**Beside the definitions.** Model Ca⁺ by the levels $4S_{1/2}$, $4P_{3/2}$ and $3D_{5/2}$ (S, P, D), without nuclear spin or static fields, and with D stable. A weak, short pulse polarized along $z$ (π light) excites unpolarized S once. P then decays by electric-dipole emission into isotropic vacuum, the photon unobserved. We seek the alignment of D.

With Condon–Shortley phases, the multipoles are

$$\rho(k,q)=\sum_{m,m'}(-1)^{J-m'}\langle Jm;J,-m'|kq\rangle\,\rho_{mm'}.$$

Rank 1 is orientation and rank 2 alignment. With $\hbar=1$ and each level normalized to unit trace, define

$$Q=\langle 3J_z^2-\mathbf J^2\rangle=N_J\,\rho(2,0),\qquad N_{3/2}=6,\quad N_{5/2}=4\sqrt{21}.$$

**A wrong attempt.**

1. Both sublevels of S have $|m|=J$, so picture a vector of length $J$ along $\pm z$. Then S is aligned: $Q_S=3J^2-J^2=1/2$ (wrong).
2. π light conserves $m$ and drives both sublevels equally, while $\mathbf J^2$ rises from $3/4$ to $15/4$. Hence $Q_P=Q_S-3=-5/2$.
3. Decay multiplies $Q$ by $28/15$, as derived below. Hence $Q_D=-14/3$ (wrong).

**The symptom.** If a fraction $w$ of P occupies $m=\pm3/2$, then $Q_P=6w-3$. Line 2 therefore demands $w=1/12$ in sublevels that π light cannot reach from $m=\pm1/2$. Decay passes $2/3$ of this to $m=\pm5/2$ in D, although one emitted photon changes $m$ by at most one unit.

**The faulty line.** Line 1 replaces $J(J+1)$ by $J^2$. For $J=1/2$, $J_z^2=1/4$ and $\mathbf J^2=3/4$, so $Q_S=0$ in every state. Generally, the triangle rule in the definition of $\rho(k,q)$ requires $k\le2J$: a $J=1/2$ level can be oriented but not aligned.

**Mending the absorption.** To lowest order, $\rho_P\propto V\rho_SV^\dagger$, where the dipole coupling $V$ has rank 1. Unpolarized S is a scalar, so the product contains only $k=0,1,2$. Here π light fills $m=\pm1/2$ equally, giving no orientation and $Q_P=-3$. The alignment comes from the light.

**Mending the decay.** For a decay $J_e\to J_g$ with partial rate $\Gamma$, summing over photon directions and polarizations gives

$$\dot\rho_g=\Gamma\sum_{p=-1}^{1}A_p\rho_eA_p^\dagger,\qquad \langle m_g|A_p|m_e\rangle=\langle J_gm_g;1p|J_em_e\rangle .$$

This map commutes with rotations, and each allowed rank occurs once per level. By Schur's lemma it preserves $k$ and $q$, with a factor independent of $q$. Projecting onto multipoles contracts four Clebsch–Gordan coefficients into a 6j symbol:

$$\dot\rho_g(k,q)=\Gamma C_k\,\rho_e(k,q),$$

$$C_k=(-1)^{J_e+J_g+k+1}(2J_e+1)\begin{Bmatrix}J_e&J_e&k\\J_g&J_g&1\end{Bmatrix}.$$

All elements of $\rho_e$ decay at one total rate, and $\sum_pA_p^\dagger A_p=1$. Integrating over time and normalizing therefore cancels the branching fraction: $\rho_D(k,q)=C_k\rho_P(k,q)$. For $J_e=3/2$ and $J_g=5/2$, $C_2=2\sqrt{21}/15$, so

$$Q_D=\frac{N_{5/2}}{N_{3/2}}\,C_2\,Q_P=\frac{28}{15}\,Q_P=-\frac{28}{5}.$$

For decay back to S, the 6j symbol gives $C_2=0$, so repeated pumping cannot align S either.

**The size of the error.** Per ion arriving in D, with equal populations at $\pm m$:

| Quantity | Wrong | Mended |
|---|---|---|
| $Q_D$ | −4.67 | −5.60 |
| $\rho_D(2,0)$ | −0.255 | −0.306 |
| Population of $\lvert m\rvert=1/2$ | 0.556 | 0.600 |
| Population of $\lvert m\rvert=3/2$ | 0.389 | 0.400 |
| Population of $\lvert m\rvert=5/2$ | 0.056 | 0 |

The attempt underestimates the magnitude of the alignment by 16.7 % and puts 5.56 % of the D population into sublevels that stay empty.

The symptom, population leaking into $m=\pm5/2$, follows from the decay map, which makes the populations of D (each summed over $\pm m$) linear in the fraction $w$ of P in $m=\pm3/2$. In the plot, π light on unpolarized S gives the left edge, $w=0$, the only point where $|m|=5/2$ is empty. The wrong attempt sits at $w=1/12$, displaced toward $w=1/2$, where $Q_P=0$ and the three lines meet at $1/3$, leaving D unaligned.

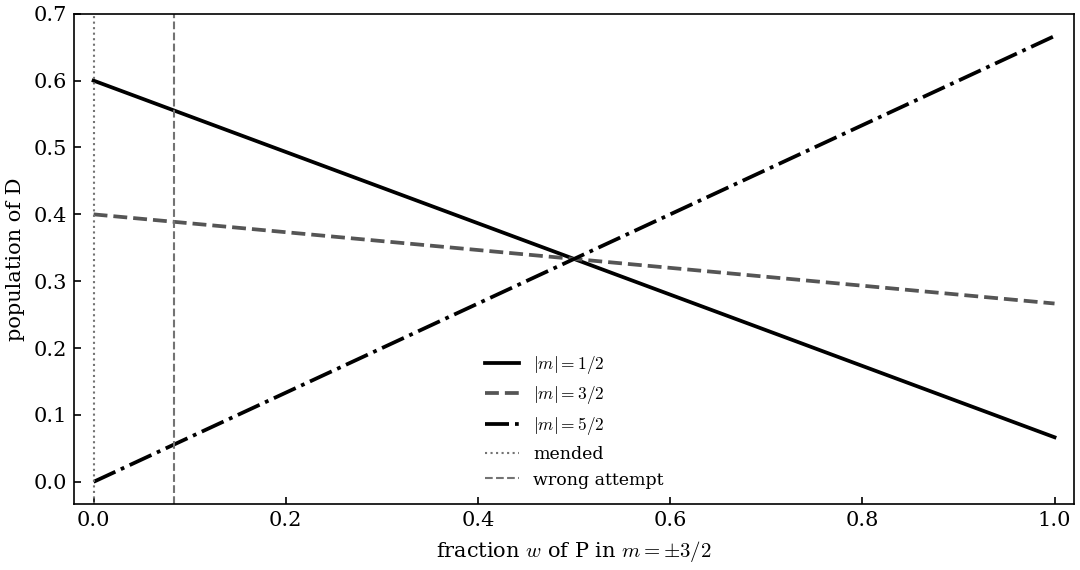

